Dangerous irrelevant variables: how hyperscaling fails at a φ⁶ tricritical point above d = 3

An irrelevant coupling can change critical exponents when the free energy is singular as that coupling goes to zero. This page derives the modified exponents, finds the singularity for tricritical φ⁶ theory in d > 3, and treats a finite periodic box.

1. CONVENTIONS AND PREMISES

The order parameter φ(x) is a real scalar field in d dimensions with d > 3. Lengths are in units of a fixed microscopic length, energies in units of kT, and fields are scaled to make the gradient coefficient 1/2. All quantities below are therefore pure numbers. The statistical weight is exp(−H), with

H = ∫dᵈx [ (1/2)(∇φ)² + (r/2)φ² + (g/4)φ⁴ + (v/6)φ⁶ − hφ ],  v > 0,

and wavevectors are cut off at |q| = Λ. The free energy density is f = −(ln Z)/V for V → ∞.

P1. The path through the tricritical point keeps g = 0 and h = 0 unless h is stated, and r is proportional to T − Tₜ, where Tₜ is the tricritical temperature.

P2. Powers of φ in H are Wick ordered with the variance C = ∫dᵈq/(2π)ᵈ q⁻² over |q| < Λ. For example,

:φ⁶: = φ⁶ − 15Cφ⁴ + 45C²φ² − 15C³.

C is finite because d > 2.

P3. Near the Gaussian fixed point r, h, g and v are scaling fields with a linear flow, and all other irrelevant fields are set to zero. The singular part of f is homogeneous under this flow. The remaining, regular part is analytic in the fields, including v at v = 0.

P4. Where the fluctuations about a saddle point have no soft mode, f has a saddle-point expansion that may be differentiated term by term.

2. EIGENVALUES

Split φ into slow modes, |q| < Λ/b, and fast modes, Λ/b < |q| < Λ. To first order in the couplings, integrating out the fast modes averages each Wick-ordered power over a Gaussian. The average of :φⁿ: with variance C is the same Wick-ordered power of the slow field, with the slow variance. Different powers therefore do not mix, and rescaling alone fixes the eigenvalues.

Set x = bx′ and φ(x) = b^(−(d−2)/2) φ′(x′). The gradient term keeps its coefficient because d − 2 − (d − 2) = 0. The coefficient of φⁿ is multiplied by b to the power d − n(d−2)/2. Hence

n = 2:  yₜ = 2
n = 1:  yₕ = (d+2)/2
n = 4:  y₄ = 4 − d
n = 6:  yᵥ = 6 − 2d = −2(d−3).

So v is irrelevant for d > 3. The value g = 0 is preserved by the linear flow, whatever the sign of y₄.

3. WHERE HYPERSCALING COMES FROM

From here on f denotes the singular part. By P3,

f(r, h, v) = b^(−d) f(b^yₜ r, b^yₕ h, b^yᵥ v).   (1)

Take h = 0 and choose b = |r|^(−1/yₜ). Then

f = |r|^(d/yₜ) F(x),  x = v |r|^(|yᵥ|/yₜ),   (2)

with a separate function F for each sign of r. As r → 0, x → 0.

If F has a finite nonzero limit at x = 0, then f ∝ |r|^(d/yₜ). With f ∝ |r|^(2−α) and ν = 1/yₜ this is hyperscaling, 2 − α = dν.

If instead F(x) ≈ A x^(−p) with p > 0 and A ≠ 0, equation (2) gives f ≈ A v^(−p) |r|^((d − p|yᵥ|)/yₜ), and therefore

2 − α = (d − p|yᵥ|) ν.   (3)

This is the modified relation. The variable v is then called dangerously irrelevant: it flows to zero, but f cannot be evaluated by setting it to zero.

The number p fixes α. The exponents β and δ also require knowledge of how v accompanies h. Suppose that for v → 0, at fixed r and fixed v^s h,

f(r, h, v) ≈ v^(−p) Φ(r, v^s h).   (4)

Insert (4) on the right of (1) and collect the powers of b:

f ≈ b^(−D) v^(−p) Φ(b^yₜ r, b^Y v^s h),   (5)
D = d − p|yᵥ|,  Y = yₕ − s|yᵥ|.

Equation (5) has the ordinary scaling form, with D in place of d and Y in place of yₕ. The order parameter is m = −∂f/∂h, which brings down one factor b^Y, and the susceptibility is χ = ∂m/∂h, which brings down another.

At h → 0⁺, the choice b = |r|^(−1/yₜ) gives

2 − α = D/yₜ,  β = (D − Y)/yₜ,  γ = (2Y − D)/yₜ.

At r = 0, the choice b = (v^s h)^(−1/Y) gives m ∝ h^((D−Y)/Y), so

δ = Y/(D − Y).

These exponents hold where the corresponding value or derivative of Φ is nonzero.

4. THE SINGULARITY IN v FOR φ⁶ THEORY

Substitute φ = v^(−1/4) ψ in H. The quadratic terms acquire the factor v^(−1/2). The sixth-order term acquires v · v^(−6/4) = v^(−1/2). The field term becomes h v^(−1/4) ψ = v^(−1/2) (v^(1/4) h) ψ. Thus

H = v^(−1/2) ∫dᵈx [ (1/2)(∇ψ)² + (r/2)ψ² + (1/6)ψ⁶ − kψ ],  k = v^(1/4) h.   (6)

The Wick-ordering terms are subleading. A term vφ⁴ equals ψ⁴, which is smaller than the terms in (6) by v^(1/2). A term vφ² equals v^(1/2) ψ², which is smaller by v.

The large prefactor v^(−1/2) makes the minimum of the bracket dominate as v → 0. The gradient term is nonnegative, so the minimising ψ is uniform:

f ≈ v^(−1/2) Φ(r, k),  Φ(r, k) = min over ψ of [ (r/2)ψ² + (1/6)ψ⁶ − kψ ].   (7)

The regular part of the free energy is analytic in v and cannot contain v^(−1/2), so this term belongs to the singular part. Comparison with (4) gives

p = 1/2,  s = 1/4.

The expansion is used at the matching points selected in section 3, and P4 requires no soft mode there. The curvature of the bracket at its minimum is r + 5ψ⁴. For r = −1, k = 0 the minimum has ψ⁴ = 1 and curvature 4. For r = 0, k = 1 it has ψ⁵ = 1 and curvature 5. For r = 1, k = 0 it has ψ = 0 and curvature 1. All three are positive.

5. TRICRITICAL EXPONENTS

With |yᵥ| = 2(d−3),

D = d − (1/2) · 2(d−3) = 3,
Y = (d+2)/2 − (1/4) · 2(d−3) = 5/2.

The dimension d has dropped out of both. On the ordered side (r < 0), and on the field axis for δ:

exponent | v set to zero in (1) | v treated correctly
α | 2 − d/2 | 1/2
β | (d−2)/4 | 1/4
γ | 1 | 1
δ | (d+2)/(d−2) | 5

The middle column follows from the same exponent formulas with D = d and Y = yₕ. The susceptibility exponent agrees because 2s = p, which cancels the shifts in 2Y − D.

The equation of state provides a direct check. At the minimum, with m = v^(−1/4) ψ,

r m + v m⁵ = h.   (8)

For r < 0 and h → 0⁺, m = (|r|/v)^(1/4), so β = 1/4. For r = 0, m = (h/v)^(1/5), so δ = 5. Differentiating (8) gives χ = 1/(r + 5vm⁴) = 1/(4|r|) for r < 0, so γ = 1.

Putting this m into the uniform free energy, with v m⁴ = |r|,

f = −(|r|/2)m² + (v/6)m⁶ = −(|r|/2)m² + (|r|/6)m² = −|r|^(3/2) / (3 v^(1/2)).   (9)

Its second derivative gives −∂²f/∂r² = 1/(4 v^(1/2) |r|^(1/2)), so α = 1/2.

Quadratic fluctuations about the minimum have the correlation function 1/(q² + 4|r|). The correlation length is therefore ξ = (4|r|)^(−1/2), and ν = 1/2. The amount by which hyperscaling fails is

dν − (2 − α) = d/2 − 3/2 = (d−3)/2 = p|yᵥ|ν.

Eliminating |r| = 1/(4ξ²) from (9) shows the same failure without exponents:

|f| ξᵈ = ξ^(d−3) / (24 v^(1/2)).   (10)

Hyperscaling would make the singular free energy in a correlation volume tend to a constant. For d > 3 it grows without bound as ξ → ∞.

6. THE DISORDERED SIDE

For r > 0 and h = 0 the minimum in (7) lies at ψ = 0, where Φ = 0. The v^(−1/2) term is absent, and f has a finite limit for v → 0, given by the Gaussian integral

f₀ = (1/2) ∫dᵈq/(2π)ᵈ ln(q² + r) + constant.

Choose an integer n > d/2 and differentiate n times with respect to r. The result is proportional to ∫dᵈq (q² + r)^(−n). With q = r^(1/2) k it becomes r^(d/2 − n) times ∫dᵈk (k² + 1)^(−n), whose upper limit Λ/r^(1/2) goes to infinity as r → 0. That integral converges because 2n > d. Integrating back n times, the singular part of f₀ is proportional to r^(d/2), with an additional factor ln r when d is even.

So 2 − α = d/2 = dν for r > 0 when d is not even, and hyperscaling holds there up to the logarithm when d is even. The failure expressed by (3) belongs to the ordered side. There, the terms of order v⁰ at the matching point contribute at order |r|^(d/2) by (1), which is smaller than |r|^(3/2) as r → 0 because d > 3.

7. THE SAME ARGUMENT FOR φ⁴ THEORY ABOVE d = 4

Replace the sixth-order term by (u/4)φ⁴ with u > 0. Its eigenvalue is yᵤ = 4 − d, which is negative for d > 4. The substitution φ = u^(−1/2) ψ gives H the prefactor u^(−1) and turns h into u^(1/2) h. Hence p = 1 and s = 1/2, and

D = d − (d−4) = 4,  Y = (d+2)/2 − (d−4)/2 = 3.

The formulas of section 3 give α = 0, β = 1/2, γ = 1 and δ = 3. Here f = −r²/(4u) for r < 0, while its u^(−1) term vanishes for r > 0, so α = 0 stands for a jump in ∂²f/∂r².

8. A PERIODIC BOX AT THE TRICRITICAL POINT

Let the system be a hypercube of side L with periodic boundaries, at r = g = h = 0. The inverse size 1/L scales with eigenvalue 1. Two derivatives of (1) with respect to h, with b proportional to L, give

χ(L) = L² X(v L^(−2(d−3))),   (11)

since 2yₕ − d = 2. Setting v to zero would suggest χ ∝ L². The behaviour of X near zero decides whether this is right.

Coarse-grain until the box has a fixed side ℓ, so b = L/ℓ. A finite number of modes remains, and the coupling is v′ = v b^(−2(d−3)), which goes to zero as L → ∞. Write φ′ = M′ + η, where M′ is uniform and ∫η = 0. The nonzero modes in η have the Gaussian weight exp(−(1/2)∫(∇η)²), so their amplitudes stay of order 1. The uniform mode has no quadratic term. Its weight is exp(−ℓᵈ v′ M′⁶/6), so M′ is of order v′^(−1/6).

The terms that couple the two are v′ M′^(6−n) ηⁿ, of order v′^(n/6). The n = 1 term integrates to zero, and the terms with n ≥ 2 vanish as v′ → 0. The Wick-ordering terms v′M′⁴ and v′M′², of orders v′^(1/3) and v′^(2/3), vanish too. The uniform mode therefore decouples.

In the original variables ℓᵈ v′ M′⁶ = Lᵈ v M⁶, because the powers of b add up to 6 − 2d + 3(d−2) = d. With M = (6/(vLᵈ))^(1/6) z,

⟨M²⟩ = (6/(vLᵈ))^(1/3) · ∫z² exp(−z⁶)dz / ∫exp(−z⁶)dz.

Over z from 0 to ∞, the substitution w = z⁶ turns the two integrals into Γ(1/2)/6 and Γ(1/6)/6. Since ⟨M⟩ = 0, χ = Lᵈ⟨M²⟩, and

χ(L) = 6^(1/3) [Γ(1/2)/Γ(1/6)] v^(−1/3) L^(2d/3).   (12)

In terms of (11), X(x) ∝ x^(−1/3), and 2 + 2(d−3)/3 = 2d/3. For φ⁴ theory in d > 4 the uniform mode has weight exp(−Lᵈ u M⁴/4). The coupling terms are then of order u′^(n/4) with n ≥ 2 and vanish in the same way. This gives ⟨M²⟩ ∝ (uLᵈ)^(−1/2) and χ ∝ L^(d/2).

9. NUMERICAL ILLUSTRATION: φ⁶ THEORY IN d = 5

Take a model system with the assumed coupling v = 0.5. In five dimensions yᵥ = −4. Compare two distances from the tricritical point on the ordered side, using the leading term in v.

First point, |r| = 0.01:
m = (|r|/v)^(1/4) = 0.376
|f| = |r|^(3/2)/(3v^(1/2)) = 4.71 × 10⁻⁴
ξ = (4|r|)^(−1/2) = 5
|f| ξ⁵ = 1.47

Second point, |r| = 0.0001:
m = 0.119
|f| = 4.71 × 10⁻⁷
ξ = 50
|f| ξ⁵ = 147

The two free energies give the exponent 2 − α = ln(|f₁|/|f₂|)/ln(|r₁|/|r₂|) = 1.50, whereas dν = 2.50. Between the two points |f| ξ⁵ grows by a factor 100, which equals (ξ₂/ξ₁)² as (10) requires. Hyperscaling would make this factor 1.

The plot below shows |f| ξᵈ from (10) against ξ on the ordered side for d = 4, 5 and 6, with v = 0.5 in each case and the two points just computed marked on the line for d = 5. Hyperscaling would make the lines level off at large ξ; instead they keep rising, more steeply the higher the dimension.

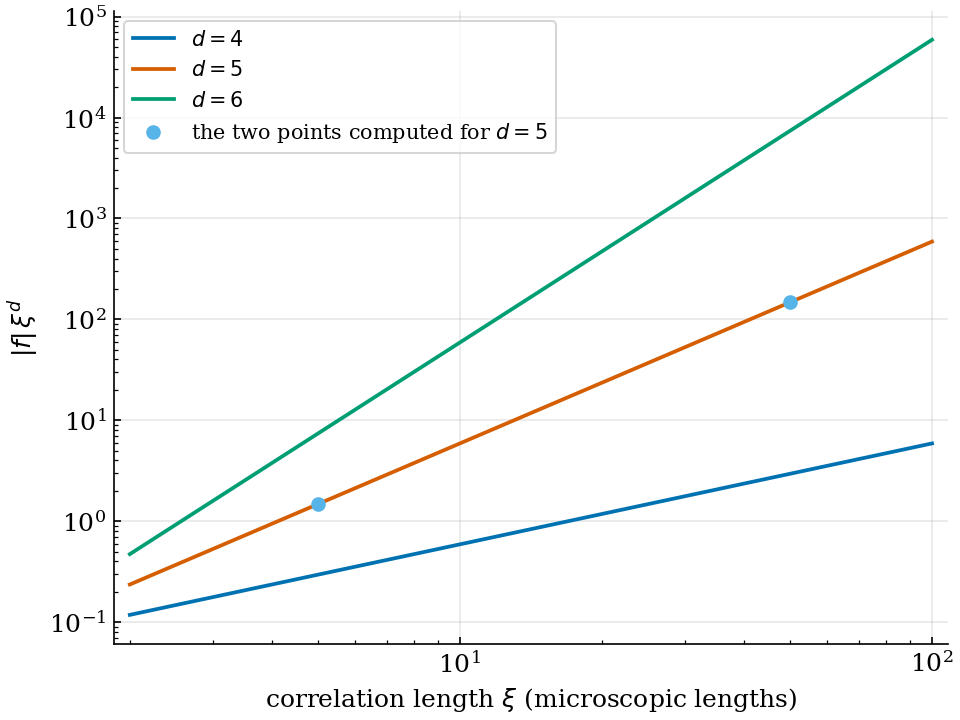

At the tricritical point itself, equation (12) gives for periodic boxes

L = 20:  χ = 1.58 × 10⁴
L = 40:  χ = 1.60 × 10⁵

Doubling L multiplies χ by 2^(10/3) = 10.1. Setting the irrelevant coupling to zero in (11) would have predicted a factor 4.